# Quadrupole splitting of the lowest levels in an anisotropic dot

## Problem

A model semiconductor dot is a sphere of radius $R$ with an impenetrable wall. One electron occupies a single conduction valley with constant masses $m_t$ along $x,y$ and $m_l$ along $z$. Spin and coupling to other valleys are left out.

(a) Map the dot to an isotropic particle in a spheroid.
(b) Solve the model spanned by the lowest s function and the three lowest p functions of the isotropic sphere.
(c) Derive the first-order shifts for a general quadrupole deformation and compare.
(d) Evaluate the levels for $R=$ 3 nm and the assumed masses $m_t/m_e=$ 0.30 and $m_l/m_e=$ 0.33.

## Solution

### (a) Mapping (4 points)

Define the reference mass $M$ and the deformation $\beta$ by

$$\frac{3}{M}=\frac{2}{m_t}+\frac{1}{m_l},\qquad \beta=\frac12\left(1-\frac{M}{m_l}\right).$$

Then $M/m_l=1-2\beta$ and $M/m_t=1+\beta$. The Hamiltonian inside the sphere is

$$H=-\frac{\hbar^2}{2M}\left[(1+\beta)(\partial_x^2+\partial_y^2)+(1-2\beta)\partial_z^2\right].$$

The coordinates $x_i'=\sqrt{m_i/M}\,x_i$ turn $H$ into $-\hbar^2\nabla'^2/2M$. The sphere becomes a spheroid with semi-axes $a_i=R\sqrt{m_i/M}=R(1+d_i)$, where

$$d_z=(1-2\beta)^{-1/2}-1,\qquad d_x=d_y=(1+\beta)^{-1/2}-1.$$

To first order $d_z=\beta$ and $d_x=d_y=-\beta/2$. In a direction with polar angle $\theta$ the mapped wall is therefore

$$r'=R\left[1+\beta P_2(\cos\theta)\right]+O(\beta^2).$$

### (b) Four-function model (8 points)

The calculation stays in the original sphere, where the wall is fixed and $H$ is linear in $\beta$. The normalised basis functions are

$$\psi_s=N_s\frac{\sin(\pi r/R)}{r},\qquad \psi_i=N_p f(r)\,x_i,\qquad f(r)=\frac{j_1(k_pr)}{r}.$$

Here $k_p=z_p/R$, and $z_p=$ 4.4934 is the smallest positive root of $\tan z=z$. At $\beta=0$ the energies are

$$E_s=\frac{\hbar^2\pi^2}{2MR^2},\qquad E_p=\frac{\hbar^2z_p^2}{2MR^2}.$$

**Off-diagonal elements.** $H$ is even under each reflection $x_i\to-x_i$. The four functions have four different sets of reflection parities, so the $4\times4$ matrix is diagonal.

**Diagonal elements.** The functions vanish at the wall, so integration by parts gives

$$\langle\psi|H|\psi\rangle=\sum_i\frac{\hbar^2}{2m_i}\int|\partial_i\psi|^2\,d^3r.$$

For $\psi_s$ the three integrals are equal by spherical symmetry. Their weights add up to $2(1+\beta)+(1-2\beta)=3$, so the s entry is $E_s$ for every $\beta$ in the model.

For $\psi_z$ the derivatives are $\partial_z\psi_z=N_p(f+f'z^2/r)$ and $\partial_x\psi_z=N_pf'xz/r$. With $n_i=x_i/r$, the angular averages are $\overline{n_z^2}=1/3$, $\overline{n_z^4}=1/5$ and $\overline{n_x^2n_z^2}=1/15$. Hence

$$\int|\partial_z\psi_z|^2d^3r=4\pi N_p^2\int_0^R\left(f^2r^2+\tfrac23ff'r^3+\tfrac15f'^2r^4\right)dr.$$

Since $f(R)=0$, the middle term integrates to $-\int_0^R f^2r^2dr$ and cancels the first. The remaining term is three times the integral

$$\int|\partial_x\psi_z|^2d^3r=\frac{4\pi N_p^2}{15}\int_0^R f'^2r^4dr.$$

The $y$ integral equals the $x$ integral, and all three add up to $k_p^2$. They are therefore $k_p^2/5$, $k_p^2/5$ and $3k_p^2/5$ for $x$, $y$ and $z$. The same result with the axes exchanged holds for $\psi_x$ and $\psi_y$. The eigenvalues are

$$E_{p_z}=E_p\left(1-\tfrac45\beta\right),\qquad E_{p_x}=E_{p_y}=E_p\left(1+\tfrac25\beta\right).$$

The p centroid stays at $E_p$, and the splitting is $E_{p_x}-E_{p_z}=\tfrac65\beta E_p$.

**Relation to the full Hamiltonian.** The diagonal elements contain the complete first-order perturbation of these levels. Coupling to functions outside the basis enters the energies from order $\beta^2$. By the variational principle each entry is an upper bound on the lowest full level with the same reflection parities.

### (c) General deformation (8 points)

Let an isotropic particle of mass $M$ move inside the smooth wall $r=R[1+\varepsilon(\theta,\phi)]$ with small $\varepsilon$. Take a spherical level of energy $E$ whose degeneracy consists of the $2l+1$ values of $m$. Hadamard's formula gives the first-order matrix

$$\delta E_{m'm}=-\frac{\hbar^2}{2M}\oint(\partial_r\psi_{m'})^*(\partial_r\psi_m)\,R\varepsilon\,dS.$$

For $\psi_m=Nj_l(kr)Y_{lm}$ with $j_l(kR)=0$, normalisation requires $N^2R^3[j_l'(kR)]^2/2=1$. Inserting this with $dS=R^2d\Omega$ gives

$$\frac{\delta E_{m'm}}{E}=-2\int Y_{lm'}^*\,\varepsilon\,Y_{lm}\,d\Omega.$$

**Axial case,** $\varepsilon=\beta P_2(\cos\theta)$. The $\phi$ integral makes the matrix diagonal in $m$. The recursion for $\cos\theta\,Y_{lm}$ yields

$$\langle\cos^2\theta\rangle=\frac{(l+1)^2-m^2}{4(l+1)^2-1}+\frac{l^2-m^2}{4l^2-1}=\frac{2l(l+1)-2m^2-1}{(2l-1)(2l+3)}.$$

With $P_2=(3\cos^2\theta-1)/2$ the shift is

$$\boxed{\frac{\delta E}{E}=-2\beta\,\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}}$$

It vanishes for $l=0$. Since $\sum_m m^2=l(l+1)(2l+1)/3$, the centroid of every such shell is unshifted at first order.

**Triaxial case.** An ellipsoid with semi-axes $R(1+d_i)$ has $\varepsilon=\sum_id_in_i^2$ to first order. Reflection parity makes the p matrix diagonal in $p_x,p_y,p_z$. The density $3n_x^2/4\pi$ gives $\langle n_x^2\rangle=3/5$ and $\langle n_y^2\rangle=\langle n_z^2\rangle=1/5$, so

$$\boxed{\frac{\delta E_{p_x}}{E_p}=-\frac25(3d_x+d_y+d_z)}$$

**Comparison.** For $l=1$ the axial formula gives $-4\beta/5$ at $m=0$ and $+2\beta/5$ at $m=\pm1$. These are the shifts of the four-function model, where they hold without higher powers of $\beta$.

Inserting the full $d_i$ of part (a) into the triaxial formula adds terms of higher order:

$$-\tfrac25(3d_z+d_x+d_y)=-\tfrac45\beta-\tfrac{21}{10}\beta^2+O(\beta^3),$$

$$-\tfrac25(3d_x+d_y+d_z)=+\tfrac25\beta-\tfrac65\beta^2+O(\beta^3).$$

The two descriptions agree at first order, which is the order to which the wall formula was derived.

The straight lines of the four-function model touch the curves of the semi-axis formula at $\beta=0$, and for either sign of $\beta$ the curves bend away below them. Plotted are the relative shifts $\delta E/E_p$ of the p levels against $\beta$, with the full $d_i$ of part (a) in the semi-axis formula; at a given $\beta$ these ratios do not depend on $R$ or $M$. The vertical line marks $\beta=$ 0.03125, the value for the masses of part (d).

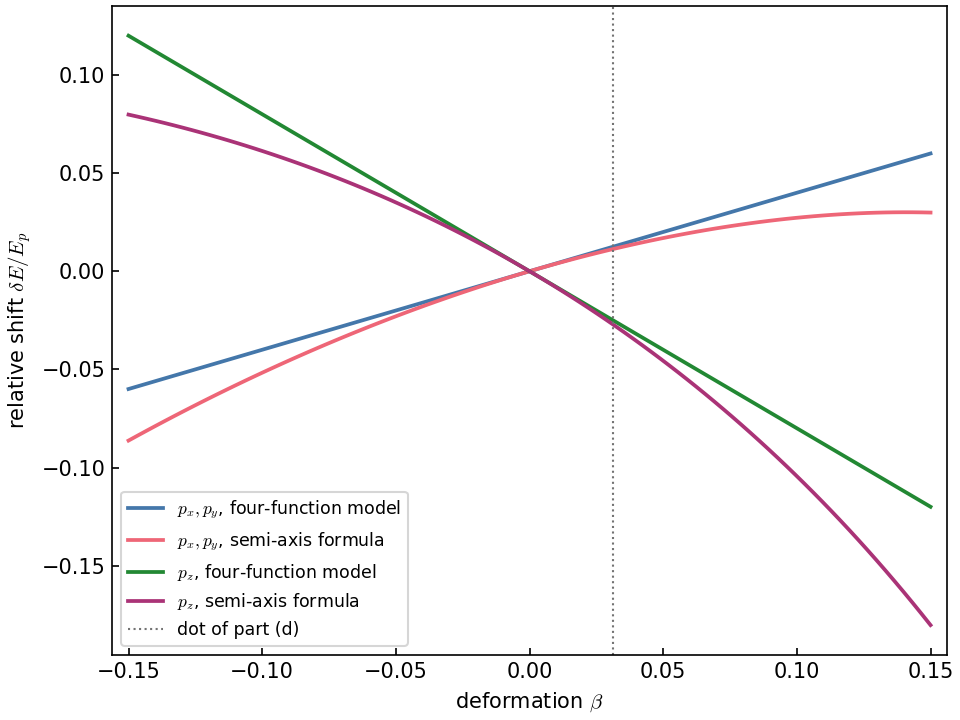

### (d) Numbers (4 points)

The assumed masses give $M/m_e=$ 0.3094 and $\beta=$ 0.03125. The last column uses the full $d_i$ in the triaxial formula.

| Level | Energy at $\beta=0$ (meV) | Model energy (meV) | Model $\delta E/E$ | Semi-axis $\delta E/E$ |
|---|---:|---:|---:|---:|
| $p_x,p_y$ | 276.28 | 279.73 | 0.01250 | 0.01131 |
| $p_z$ | 276.28 | 269.37 | -0.02500 | -0.02714 |

The s level of the model stays at 135.05 meV. The p splitting is 10.36 meV, with $p_z$ lowest because $m_l>m_t$ makes $\beta$ positive. These energies belong to the model dot with the assumed masses.